RANDOM IN-LINE POSITION ERROR OF A FOUR-POINT PROBE

[1] "A thin, infinite sheet."
The sheet is uniform and isotropic, extends without limit in its plane, and is so thin that the current is spread evenly through its thickness. Its sheet resistance Rs is defined by E = Rs K, where E is the in-plane electric field and K is the current per unit width. Four point contacts stand on the x axis at x₁ < x₂ < x₃ < x₄. A steady current I enters at tip 1 and leaves at tip 4. Tips 2 and 3 draw no current, and V is the potential of tip 2 minus that of tip 3.

[2] "Each tip has an independent error."
The intended positions are 0, s, 2s and 3s. The actual ones are

x₁ = e₁, x₂ = s + e₂, x₃ = 2s + e₃, x₄ = 3s + e₄.

Write eᵢ = u zᵢ. The four numbers zᵢ are independent and bounded, with mean 0 and variance 1, so u is the standard deviation of each position. The ratio u/s is small enough for the tips to keep their order. "First order" below means first order in u/s with the distributions of the zᵢ held fixed.

[3] "The potential is logarithmic."
Consider the source alone, with its current returning at infinity. By symmetry the current I crosses a circle of radius r evenly, so K = I/(2πr), and the field is Rs I/(2πr), directed outward. The sink gives a field of the same form, directed inward. The conduction equations are linear, so the two fields add.

At a point x between tips 2 and 3, the source lies to the left and pushes current to the right. The sink lies to the right and pulls current to the right. Both terms are therefore positive:

E(x) = (Rs I/2π) [1/(x − x₁) + 1/(x₄ − x)].

[4] "Hence the voltage."
V is the integral of E from x₂ to x₃. The first term gives ln[(x₃ − x₁)/(x₂ − x₁)]. The second gives ln[(x₄ − x₂)/(x₄ − x₃)]. So

V = (Rs I/2π) G,
G = ln(x₃ − x₁) + ln(x₄ − x₂) − ln(x₂ − x₁) − ln(x₄ − x₃).

Each logarithm is taken of a length divided by one common unit of length. That unit cancels, because two logarithms enter with a plus sign and two with a minus sign.

For the intended positions, G₀ = ln[(2s)(2s)/(s·s)] = 2 ln 2, and V = Rs I ln 2/π.

[5] "What exactly is in error?"
The sheet keeps its true Rs. The error arises because the reading is converted with the factor for equal spacing. The reported value is

R* = (π/ln 2) V/I.

Inserting V from [4] gives

R*/Rs = G/(2 ln 2).

The relative error is therefore (G − G₀)/(2 ln 2). The divisor 2 ln 2 is the value of G₀ itself.

[6] "Differentiate."
Each tip appears in two of the four logarithms. At the intended positions the derivatives are:

∂G/∂x₁ = −1/(2s) + 1/s = +1/(2s)
∂G/∂x₂ = −1/(2s) − 1/s = −3/(2s)
∂G/∂x₃ = +1/(2s) + 1/s = +3/(2s)
∂G/∂x₄ = +1/(2s) − 1/s = −1/(2s)

To first order,

(R* − Rs)/Rs = (e₁ − 3e₂ + 3e₃ − e₄)/(4 s ln 2).

[7] "Two checks on the signs."
Moving all tips by the same distance leaves every difference in G unchanged, so the four derivatives must add to zero. They do: 1 − 3 + 3 − 1 = 0.

Stretching all positions by a common factor multiplies all four lengths in G by that factor, which cancels. The derivatives weighted by the positions 0, s, 2s and 3s must then also add to zero. In units of 1/2 the sum is 0 − 3 + 6 − 3 = 0. A uniform stretch of the probe thus causes no error in R*.

[8] "Add in quadrature."
The errors have zero mean and are independent, so the mean of eᵢeⱼ is zero for i ≠ j and u² for i = j. Squaring the linear form in [6] and averaging leaves the squared coefficients:

Var(G) = (u²/s²)(1/4 + 9/4 + 9/4 + 1/4) = 5u²/s².

Taking the square root and dividing by 2 ln 2 gives the first-order result:

σ(R*)/Rs = √5 u/(2 s ln 2) = 1.61 u/s.

This is the standard deviation for one placement of the probe and one assignment of current and voltage tips.

[9] "Which tips matter?"
The two inner tips contribute 9/4 + 9/4 = 9/2 of the total 5, or 9/10 of the variance. The outer tips contribute the remaining 1/10. An inner tip has three times the coefficient of an outer one because its two logarithmic terms add, while those of an outer tip partly cancel.

[10] "Why not start from the three spacings?"
That route works if their correlations are kept. Let the spacing errors be

a₁ = e₂ − e₁, a₂ = e₃ − e₂, a₃ = e₄ − e₃.

The linear form becomes G − G₀ = (−a₁/2 + a₂ − a₃/2)/s. Each spacing error has variance 2u². Neighbouring spacings share a tip, which enters them with opposite signs, so their covariance is −u². The outer spacings share no tip and have zero covariance.

The variances contribute 2u²(1/4 + 1 + 1/4) = 3u². The covariances contribute 2(−u²)(−1/2 − 1/2) = 2u². The sum is 5u², as in [8]. Treating the spacings as independent would drop the second part and give √3 in place of √5.

[11] "Why in-line errors?"
Suppose a tip is also displaced sideways by y. The fields in [3] derive from potentials proportional to the logarithm of distance, so G keeps its form with distances in place of coordinate differences. For a pair of tips with in-line separation d and relative sideways offset y, the logarithm is

½ ln(d² + y²).

Its derivative with respect to y is y/(d² + y²), which vanishes at y = 0. Sideways errors therefore add nothing to the first-order result.

[12] "Does the error average to zero?"
To first order it does, since every eᵢ has zero mean. The second-order term leaves a shift. For each tip, one logarithm with a plus sign and length 2s gives the second derivative −1/(4s²), and one with a minus sign and length s gives +1/s². Hence ∂²G/∂xᵢ² = 3/(4s²) for all four tips. Mixed derivatives drop out of the mean by independence. The mean of G − G₀ is then

(u²/2) · 4 · 3/(4s²) = 3u²/(2s²),

and the mean relative error, to second order, is 3u²/(4 s² ln 2). It is positive. Its ratio to the standard deviation in [8] is 3u/(2√5 s), which goes to zero with u/s.

[13] "Put in numbers."
A tungsten carbide probe has a tip spacing s = 1 mm and a tip wander of 10 µm. The wander is taken as the in-line standard deviation u of each tip. The tips act as the point contacts of [1], so no material property of the carbide enters. The model sheet has an assumed sheet resistance of 100 Ω per square.

Here u/s = 0.0100, and the formula in [8] gives

σ(R*)/Rs = 1.613 %,
σ(R*) = 1.61 Ω per square.

The linear step can be tested on this case. Let each error be +u or −u with equal probability, which satisfies [2]. The sixteen equally likely placements, put into the full logarithm of [4], give a root-mean-square relative error of 1.613 %. It differs from the first-order value by a fraction 1.6 × 10⁻⁴ of that value. The mean relative error over the same sixteen placements is 0.011 %, compared with 0.011 % from the second-order formula in [12].

The plot below shows the root-mean-square and mean relative errors against u at fixed s = 1 mm, both for the sixteen placements in the full logarithm and from the formulas in [8] and [12]. Each pair of curves merges at small u. As u grows, the full logarithm gives a larger spread and a larger mean than the formulas.

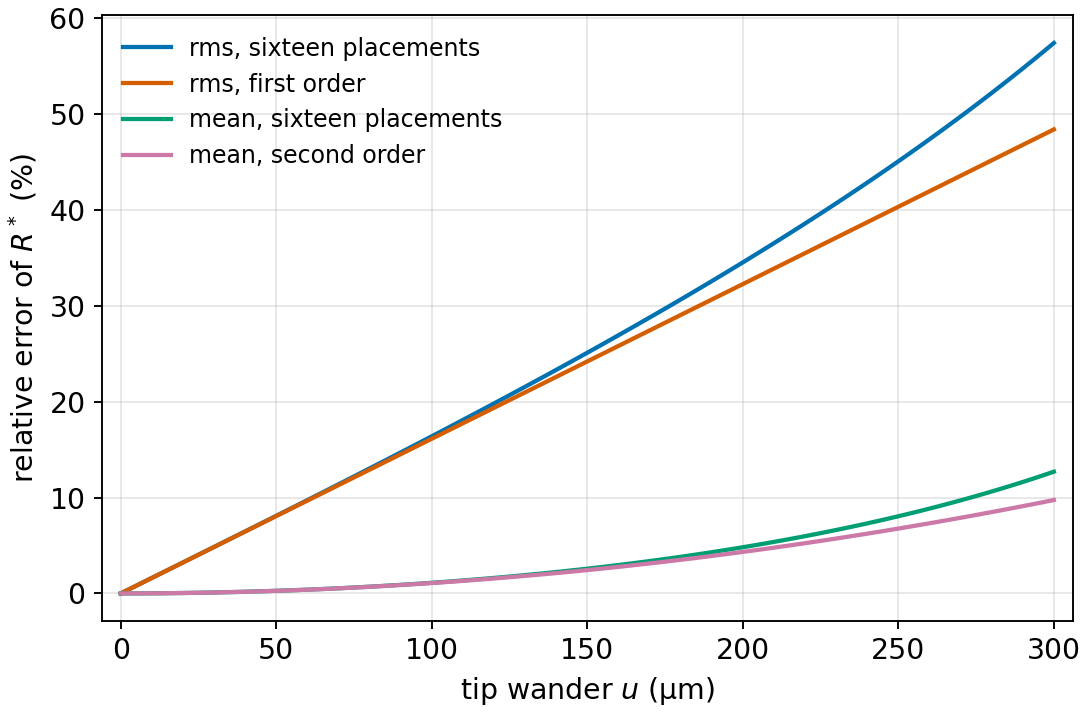

